# Why does the worst pillar subtract linearly from the overlay margin, and what is the first correction?

## Question

An imprint step prints a field of $N$ pillars onto a patterned layer. Each pillar has one critical edge, nominally a distance $M$ (the margin) from a boundary that it must not cross. I count displacements toward the boundary as positive and write the displacement of edge $i$ as $g+s x_i$. The field misalignment $g$ is common to all pillars and is Gaussian, with mean zero and standard deviation $s_g$. The $x_i$ are standard normal variables, independent of one another and of $g$, so $s$ is the standard deviation of the local edge error. The field passes if no edge crosses.

Let $\varphi$ be the standard normal density, $\Phi$ its distribution function and $Q=1-\Phi$ its upper tail. At fixed $g$ the pillars pass independently, so the one-sided yield is

$$
Y=\int_{-\infty}^{\infty}\frac{dg}{s_g}\,\varphi\!\left(\frac{g}{s_g}\right)\left[1-Q\!\left(\frac{M-g}{s}\right)\right]^N. \tag{1}
$$

For large $N$ and $s_g\gg s/b$ this is supposed to reduce to the linear rule

$$
Y\approx\Phi\!\left(\frac{M-bs}{s_g}\right),\qquad N\,Q(b)=1. \tag{2}
$$

The local errors are random, yet in (2) they take a fixed amount $bs$ out of the margin. Where is the condition $s_g\gg s/b$ used, and what is the first correction if $s/b$ is kept? Does that correction add linearly or in quadrature?

For a model field I assume $N$ = 10⁶ pillars, $s$ = 0.8 nm and $s_g$ = 1.5 nm. I want a failure probability per field of $p$ = 0.001. How far off is the margin that (2) gives me?

## Answer

The condition $s_g\gg s/b$ stands for one assumption: **the largest local error has the same value, $bs$, in every field.** In the model behind (1), that largest error varies from field to field over a range of order $s/b$, and its mean lies above $bs$. Define $z_0$ by $Q(z_0)=p$. For large $b$ and small $z_0s/(bs_g)$, the required margin is then

$$
M\approx\underbrace{z_0s_g+bs}_{\text{linear rule}}+\underbrace{\gamma\,\frac{s}{b}}_{\text{first correction}}+\underbrace{\frac{\pi^2z_0}{12}\,\frac{s^2}{b^2s_g}}_{\text{second correction}}, \tag{3}
$$

where $\gamma$ = 0.5772 is Euler's constant. The first correction adds linearly, and the second is the leading term of an addition in quadrature. For your model field the linear rule gives 8.44 nm and the first correction adds 0.097 nm. Solving (1) numerically calls for 0.133 nm more than the linear rule.

### 1. Where the assumption enters

Since $g$ is the same for all pillars, the largest displacement in a field is

$$
\max_i\,(g+sx_i)=g+sX,\qquad X=\max_i x_i .
$$

The field passes when $g+sX\le M$. The shared error and the local extreme therefore add linearly in each individual field, before any approximation is made. What remains is to average this sum of two independent random variables.

The event $X\le x$ requires all $N$ local variables to be at most $x$. Its probability is $\Phi(x)^N$, so $X$ has the density

$$
f(x)=N\varphi(x)\,\Phi(x)^{N-1}.
$$

Averaging over $X$ first, at fixed $g$, gives (1). Averaging over $g$ first, at fixed $X$, gives the same yield in the form

$$
Y=\int_{-\infty}^{\infty}f(x)\,\Phi\!\left(\frac{M-sx}{s_g}\right)dx. \tag{4}
$$

The linear rule follows from (4) on replacing $f(x)$ by $\delta(x-b)$. **This replacement is the step that uses the assumption.** In terms of (1), it turns the factor $[1-Q((M-g)/s)]^N$ into a sharp step at $g=M-bs$.

To see what the replacement discards, we need the width of $f$. The expected number of pillars with $x_i>x$ is $NQ(x)$, which equals one at $x=b$. Its logarithmic slope is $-h(x)$, where

$$
h(x)=\frac{\varphi(x)}{Q(x)} .
$$

By Mills' inequality $h(x)>x$ for positive $x$, and $h(x)/x\to1$ for large $x$. Near $x=b$ the expected count thus changes by a factor $e$ over a distance of about $1/b$. This suggests measuring $X-b$ in units of $1/b$. Take $N>2$, so that $b>0$, and define

$$
U=b\,(X-b),\qquad z=\frac{M-bs}{s_g},\qquad \varepsilon=\frac{s}{b\,s_g}. \tag{5}
$$

With angle brackets for the average over fields, (4) becomes

$$
Y=\big\langle\,\Phi(z-\varepsilon U)\,\big\rangle . \tag{6}
$$

This is (1) rewritten, still without approximation. The linear rule is its value at $\varepsilon=0$, and the condition $s_g\gg s/b$ reads $\varepsilon\ll1$. The slope of $\Phi$ is at most $1/\sqrt{2\pi}$, so

$$
|Y-\Phi(z)|\le\frac{\varepsilon\,\langle|U|\rangle}{\sqrt{2\pi}} \tag{7}
$$

for every margin $M$. The next section shows that $\langle|U|\rangle$ stays finite as $N$ grows. With that, (7) proves that the absolute error of (2) vanishes as $\varepsilon\to0$.

### 2. The distribution of the worst pillar

Using $NQ(b)=1$, the distribution function of $U$ is

$$
\Pr(U\le u)=\left[1-\frac{r(u)}{N}\right]^N,\qquad r(u)=\frac{Q(b+u/b)}{Q(b)} .
$$

The Gaussian tail has the large-$x$ expansion

$$
\ln Q(x)=-\frac{x^2}{2}-\ln\!\big(x\sqrt{2\pi}\big)-\frac{1}{x^2}+O(x^{-4}). \tag{8}
$$

Evaluate this at $x=b+u/b$ and at $x=b$, and subtract, holding $u$ fixed. The quadratic term contributes $-u-u^2/(2b^2)$. The logarithm contributes $-\ln(1+u/b^2)$, which is $-u/b^2$ to leading order. The remaining terms contribute at order $b^{-4}$. Hence

$$
\ln r(u)=-u-\frac{u+u^2/2}{b^2}+O(b^{-4}). \tag{9}
$$

As $N\to\infty$, $b$ grows without bound, $r(u)$ tends to $e^{-u}$, and $(1-r/N)^N$ tends to $e^{-r}$. So $U$ tends in distribution to a variable $W$ that obeys the Gumbel law,

$$
\Pr(W\le w)=\exp(-e^{-w}).
$$

Its moments follow from the substitution $t=e^{-w}$, under which the probability element becomes $e^{-t}dt$:

$$
\langle e^{\lambda W}\rangle=\int_0^\infty t^{-\lambda}e^{-t}\,dt=\Gamma(1-\lambda),\qquad\lambda<1. \tag{10}
$$

The series $\ln\Gamma(1-\lambda)=\gamma\lambda+\pi^2\lambda^2/12+\dots$ generates the cumulants, so $W$ has mean $\gamma$ and variance $\pi^2/6$. Pickands' theorem on moment convergence says that the moments of a normalised maximum converge to those of its limit law when the parent distribution has the corresponding finite moments. The Gaussian has finite moments of every order. Therefore $\langle|U|\rangle$ stays finite, and

$$
m\equiv\langle U\rangle\to\gamma,\qquad v\equiv\big\langle(U-m)^2\big\rangle\to\frac{\pi^2}{6}. \tag{11}
$$

The mean is positive, so $b$ underestimates the mean of the maximum. The definition $NQ(b)=1$ makes $b$ the level that is exceeded once per field on average. The probability that no pillar exceeds it is $(1-1/N)^N\to1/e$, so for large $N$ a fraction 63 % of all fields contain a local error larger than $bs$.

Equation (9) also gives the approach to the limit. The difference between $(1-r/N)^N$ and $e^{-r}$ is of order $1/N$, which by (8) falls faster than any power of $1/b$. To the order kept in (9) we can therefore identify $W$ with $-\ln r(U)$. Inverting that relation gives $U=W-(W+W^2/2)/b^2+\dots$, and averaging term by term with $\langle W^2\rangle=\gamma^2+\pi^2/6$ gives

$$
m=\gamma-\frac{1}{b^2}\left(\gamma+\frac{\gamma^2}{2}+\frac{\pi^2}{12}\right)+O(b^{-4}). \tag{12}
$$

There are thus two separate small parameters. The parameter $\varepsilon$ measures how much the scatter of the maximum matters, while $1/b^2$ measures how far that scatter is from the Gumbel shape. I keep $m$ and $v$ general below, so that the expansion in $\varepsilon$ holds at finite $N$.

### 3. The first correction

Expand (6) in $\varepsilon$, using $\Phi'(z)=\varphi(z)$ and $\Phi''(z)=-z\varphi(z)$. Taylor's theorem gives

$$
Y=\Phi(z)-\varepsilon\,m\,\varphi(z)+R,\qquad |R|\le\tfrac12\,\varepsilon^2\,(v+m^2)\,\varphi(1). \tag{13}
$$

The bound on the remainder holds because $|z\varphi(z)|$ is largest at $|z|=1$. For $m>0$ the first-order term is negative at every margin, so to this order the linear rule overestimates the yield.

To first order in $\varepsilon$, the right side of (13) equals $\Phi(z-\varepsilon m)$. Restoring the lengths and inserting the large-$b$ value $m=\gamma$,

$$
\boxed{\;Y\approx\Phi\!\left(\frac{M-(b+\gamma/b)\,s}{s_g}\right)\;} \tag{14}
$$

The local extreme still subtracts linearly from the margin, but the amount subtracted is now its mean. The extra allowance $\gamma s/b$ depends neither on $s_g$ nor on the target yield, and it is a fraction $\gamma/b^2$ of the original allowance $bs$.

By (9), $NQ(b+\gamma/b)=e^{-\gamma}$ to leading order in $1/b$. The corrected rule is therefore the same as using (2) with the pillar count multiplied by $e^\gamma$ = 1.78.

### 4. The next term, and addition in quadrature

To find the size of what (14) leaves out, expand (6) about the mean of $U$. Put $\zeta=z-\varepsilon m$. The term linear in $U-m$ averages to zero, which leaves

$$
Y=\Phi(\zeta)-\tfrac12\,\varepsilon^2v\,\zeta\,\varphi(\zeta)+O(\varepsilon^3).
$$

The remainder is of third order because $\Phi'''$ is bounded and $U$ has a finite third absolute moment.

Now require $Y=\Phi(z_0)$ and write $\zeta=z_0+\delta$. To lowest order the condition is $\delta\,\varphi(z_0)=\tfrac12\varepsilon^2v\,z_0\,\varphi(z_0)$, so

$$
z=z_0+\varepsilon m+\tfrac12\,\varepsilon^2v\,z_0+O(\varepsilon^3).
$$

Since $M=bs+s_gz$ and $\varepsilon s_g=s/b$, the required margin at fixed $z_0$ is

$$
M=z_0s_g+bs+m\,\frac{s}{b}+\frac{v\,z_0}{2}\,\frac{s^2}{b^2s_g}+O(s_g\varepsilon^3). \tag{15}
$$

Inserting the limits (11) gives (3). To the same order in $\varepsilon$, (15) can be written

$$
M\approx\left(b+\frac{m}{b}\right)s+z_0\sqrt{s_g^2+v\,\frac{s^2}{b^2}},
$$

as expanding the square root confirms. This settles the question of linear or quadrature addition. The **mean** of the worst local error adds linearly to the budget, and its **standard deviation**, $\sqrt v\,s/b$, adds in quadrature to the shared error. The mean changes the margin at first order in $\varepsilon$ and the standard deviation at second order.

### 5. A small failure probability needs a stronger condition

The ratio of the second correction in (3) to the first is

$$
\frac{\pi^2}{12\gamma}\,\varepsilon z_0 ,
$$

with a numerical coefficient of 1.42. For the first correction to dominate at a demanding yield target, the product $\varepsilon z_0$ must be small, as well as $\varepsilon$ itself.

The same product governs the relative error of the failure probability $F=1-Y$. From (13),

$$
\frac{F}{Q(z)}=1+\varepsilon\,m\,h(z)+O(\varepsilon^2), \tag{16}
$$

and $h(z)>z$. The small absolute error guaranteed by (7) therefore does not imply a small relative error in $F$.

For the Gumbel law the powers of $\varepsilon z$ can be summed. Let $z\to\infty$ and $\varepsilon\to0$ with $\lambda=\varepsilon z$ fixed. By (8), the ratio $Q(z-\varepsilon W)/Q(z)$ tends to $e^{\lambda W}$. Because $\ln Q$ is concave, this ratio is bounded by $e^{\varepsilon h(z)W}$, so for $0<\lambda<1$ the limit may be taken inside the average. Equation (10) then gives

$$
\frac{F}{Q(z)}\to\Gamma(1-\lambda),\qquad 0<\lambda<1. \tag{17}
$$

For small $\lambda$ this is $1+\gamma\lambda$, in agreement with (16) at large $z$ and $b$.

The pole at $\lambda=1$ marks a change in how a pillar reaches the boundary. For a given pillar, the joint density of $g$ and its local variable $x$ is proportional to $\exp[-g^2/(2s_g^2)-x^2/2]$. On the line $g+sx=M$ this density is largest at $x_*=Ms/(s^2+s_g^2)$. Substituting $M=bs+s_gz$ gives

$$
x_*-b=\frac{b\,s_g^2}{s^2+s_g^2}\,(\lambda-1).
$$

For $\lambda>1$, the most probable way for a pillar to reach the boundary involves a local error larger than $bs$. Replacing $f$ by $\delta(x-b)$ removes those events from the calculation.

At fixed $N$, $s$ and $s_g$, the relative error of the linear rule in fact grows without bound as $M$ increases. A field fails at least as often as one given pillar does, so

$$
F\ge Q\!\left(\frac{M}{\sqrt{s^2+s_g^2}}\right).
$$

The logarithm of this lower bound falls as $-M^2/[2(s^2+s_g^2)]$, while $\ln Q(z)$ falls faster, as $-M^2/(2s_g^2)$. The ratio $F/Q(z)$ therefore diverges as $M\to\infty$.

### 6. The size of the correction in your imprint field

All the values here belong to the model field with the assumed parameters in the question. Solving $NQ(b)=1$ and $Q(z_0)=p$ gives $b$ = 4.753 and $z_0$ = 3.090. The scale of the scatter of the worst pillar is $s/b$ = 0.168 nm. The expansion parameters are $\varepsilon$ = 0.112 and $\varepsilon z_0$ = 0.347.

The linear rule assigns 4.635 nm to the field misalignment and 3.803 nm to the worst pillar, for a total of 8.438 nm. **The first correction is $\gamma s/b$ = 0.0971 nm**, which is 2.6 % of the local allowance and 1.2 % of the whole margin. The second correction in (3) is 0.0480 nm.

At this $N$, numerical integration over the density $f$ gives $m$ = 0.520 and $v$ = 1.39. Both lie below their Gumbel limits of 0.577 and 1.64. Equation (12) predicts $m$ = 0.508, and so accounts for most of the shift in the mean.

The table lists the margin from each level of approximation. Its last column is the failure probability at that margin, found by numerical integration of (4) and divided by the target $p$.

| Margin taken from | $M$ (nm) | Added to the linear rule (nm) | $F/p$ |
|---|---|---|---|
| Linear rule (2) | 8.438 | 0 | 1.339 |
| First correction (14) | 8.535 | 0.097 | 1.083 |
| Both corrections, Gumbel moments (3) | 8.583 | 0.145 | 0.974 |
| Both corrections, finite-$N$ moments (15) | 8.566 | 0.128 | 1.011 |
| Numerical solution of $F=p$ | 8.571 | 0.133 | 1 |

The first correction supplies 73 % of the margin that the linear rule lacks. Equation (3) overshoots by 0.012 nm, because the Gumbel moments are larger than those at this $N$. With the finite-$N$ moments, (15) falls short by 0.0051 nm, which is the contribution of the third and higher orders in $\varepsilon$.

The relative effect on the failure probability is larger than that on the margin. The linear rule's margin is short by 1.6 %, but at that margin the field fails 34 % more often than intended. The first-order formula (16) with $m=\gamma$ estimates $F/p$ as 1.22, and the limit (17) estimates it as 1.38, against the numerical value of 1.34.

To see the dependence on $\varepsilon$, keep $N$, $s$ and $p$ fixed and assume a series of values for the misalignment $s_g$. The first correction is 0.097 nm in every row.

| $s_g$ (nm) | $\varepsilon z_0$ | Both corrections in (3) (nm) | Numerical correction (nm) | $F/p$ at the linear rule's margin |
|---|---|---|---|---|
| 0.25 | 2.08 | 0.385 | 0.450 | 21.4 |
| 0.5 | 1.04 | 0.241 | 0.256 | 4.03 |
| 1.5 | 0.347 | 0.145 | 0.133 | 1.34 |
| 5 | 0.104 | 0.112 | 0.100 | 1.07 |
| 20 | 0.0260 | 0.101 | 0.091 | 1.02 |

As $s_g$ grows, the missing margin tends to the nonzero value $ms/b$ = 0.0876 nm, as (15) requires. The linear rule becomes accurate in yield because this fixed length becomes a small fraction of $s_g$. As the alignment improves, the missing margin grows. In the first two rows $\varepsilon z_0$ exceeds one, which is outside the premise of the expansion. There the first correction supplies less than half of what is missing, and the margin has to be found from (1) or (4).

The expansion of the required margin in $\varepsilon$, which led to (15), is compared in the figure with the numerical corrections from the table, as a function of $s_g$ at fixed $N$ = 10⁶, $s$ = 0.8 nm and $p$ = 0.001. At large $s_g$ the numerical points follow (15) down toward $ms/b$, while (3) levels off slightly higher, at the first correction $\gamma s/b$. To the left of $s_g=z_0s/b$ = 0.52 nm, where $\varepsilon z_0$ exceeds one, the points lie above all three approximations.

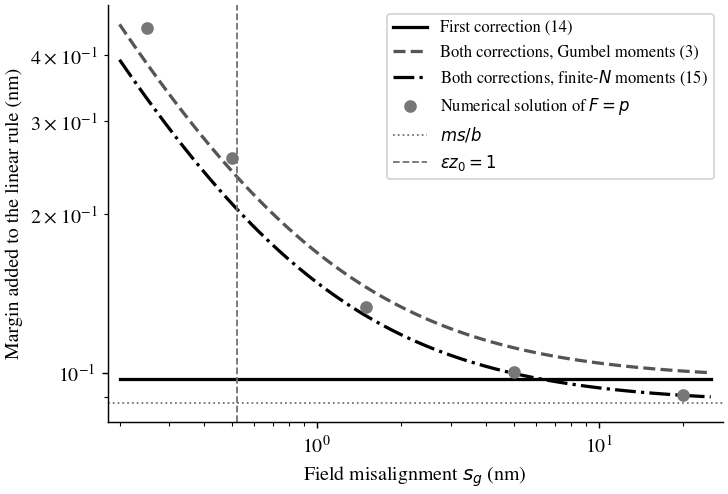

### 7. Range of validity

Equations (4), (6), (7) and (13) rest on the premises of the question: one boundary per pillar, a Gaussian misalignment common to the whole field, and Gaussian local errors of equal variance that are independent of it and of one another. The margin formula (15) needs in addition $\varepsilon\ll1$ and $\varepsilon z_0\ll1$. Replacing $m$ and $v$ by $\gamma$ and $\pi^2/6$, as in (3) and (14), needs $b^2\gg1$. For a yield target with $z_0>1$, the condition under which the worst pillar acts as a fixed deduction is therefore $s_g\gg z_0\,s/b$, and the deduction, including its first correction, is $(b+\gamma/b)\,s$.